## Appendix: Heat of transport and critical temperature difference of a confined microbump

### Problem

A model Sn microbump of height $h=$ 10 µm in a die stack carries heat but no current. Its ends block atomic flux. The cold end is held at $T_c=$ 400 K, and the hot end at $T_h=T_c+\Delta T$. The following stationary differences in hydrostatic stress, $\Delta\sigma=\sigma(T_h)-\sigma(T_c)$ with tension positive, are made up for this exercise and rounded as data are.

| $\Delta T$ (K) | $\Delta\sigma$ (MPa) |
|---|---|
| 1 | 2.8 |
| 2 | 5.2 |
| 3 | 8.1 |

Each stress difference has standard uncertainty $u=$ 0.3 MPa. Migration ceases to stop at $\Delta T_*=$ 5.0 K, with standard uncertainty $u_*=$ 0.2 K. These errors are independent; $T_c$ and the tabulated $\Delta T$ are taken as error-free. The atomic volume is assumed to be $\Omega=$ 0.03 nm³.

Infer the heat of transport $Q^*$ and the largest stress difference $\Delta\sigma_{\max}$ that the joint sustains. Then predict the critical temperature difference for a cold end at $T_c'=$ 350 K.

### Model

Let $z$ run from the cold to the hot end. For constant $Q^*$ and $\Omega$, the atomic flux is

$$J=\frac{cD}{k_BT}\left(\Omega\frac{d\sigma}{dz}-\frac{Q^*}{T}\frac{dT}{dz}\right),$$

where $c$ is the atomic concentration and $D$ the diffusivity. Positive $Q^*$ drives atoms towards the cold end. In the stationary state $J$ is uniform, and the blocking ends make it zero. Integration over the height gives

$$\Omega\,\Delta\sigma=Q^*\ln\frac{T_h}{T_c}.$$

Stress can therefore stop thermomigration if

$$|Q^*|\ln\frac{T_h}{T_c}<\Omega\,\Delta\sigma_{\max}.$$

### Inference

Put $x_i=\ln(1+\Delta T_i/T_c)$ and $s=Q^*/\Omega$. Least squares for $\Delta\sigma_i=s x_i$ gives

$$s=\frac{\sum_i x_i\Delta\sigma_i}{\sum_i x_i^2},\qquad u_s=\frac{u}{\sqrt{\sum_i x_i^2}}.$$

The second formula follows from $\partial s/\partial\Delta\sigma_i=x_i/\sum_j x_j^2$. Hence $s=$ 1075 ± 32 MPa and, at fixed $\Omega$, $Q^*=$ 0.201 ± 0.006 eV. The positive sign means that atoms are driven towards the cold end.

At the threshold, with $X=\ln(1+\Delta T_*/T_c)$,

$$\Delta\sigma_{\max}=sX,\qquad u_{\max}^2=(Xu_s)^2+\left(\frac{s\,u_*}{T_c+\Delta T_*}\right)^2$$

to first order in the errors. The result is 13.4 ± 0.7 MPa. The assumed $\Omega$ cancels from it.

### Prediction and correlated errors

If $Q^*$, $\Omega$ and $\Delta\sigma_{\max}$ are the same at both cold-end temperatures, the critical ratio $T_h/T_c$ is too. Thus

$$\Delta T_*'=\frac{T_c'}{T_c}\Delta T_*,\qquad u_*'=\frac{T_c'}{T_c}u_*,$$

which gives 4.38 ± 0.17 K. The slope error cancels because $Q^*$ and $\Delta\sigma_{\max}$ share it: their covariance is $\Omega Xu_s^2$. Omitting this covariance would raise the uncertainty to 0.26 K.

The stress difference needed to stop migration rises more steeply for the colder cold end and so reaches $\Delta\sigma_{\max}$ at a smaller $\Delta T$, 4.38 K instead of 5.0 K. The curves show $\Delta\sigma=s\ln(1+\Delta T/T)$ with the cold end at $T=T_c=$ 400 K and $T=T_c'=$ 350 K, both for the fitted $s=$ 1075 MPa; the points are the tabulated data at $T_c$.

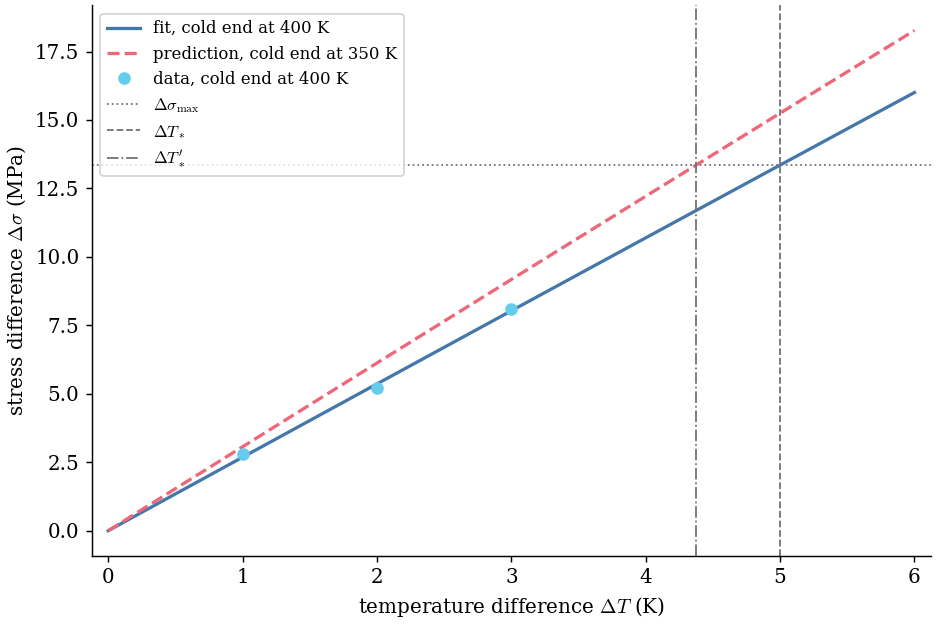

### Role of the height

At given end temperatures, $h$ drops out of the criterion. At a given mean gradient $G=\Delta T/h$, the criterion limits the product $Gh$; for this bump at $T_c$, the critical gradient is 0.50 K/µm. Isothermal electromigration with uniform resistivity $\rho$, current density $j$ and constant effective charge number $Z^*$ has a force of magnitude $|Z^*|e\rho j$. Its integral gives $|Z^*|e\rho jh<\Omega\Delta\sigma_{\max}$, a limit on $jh$.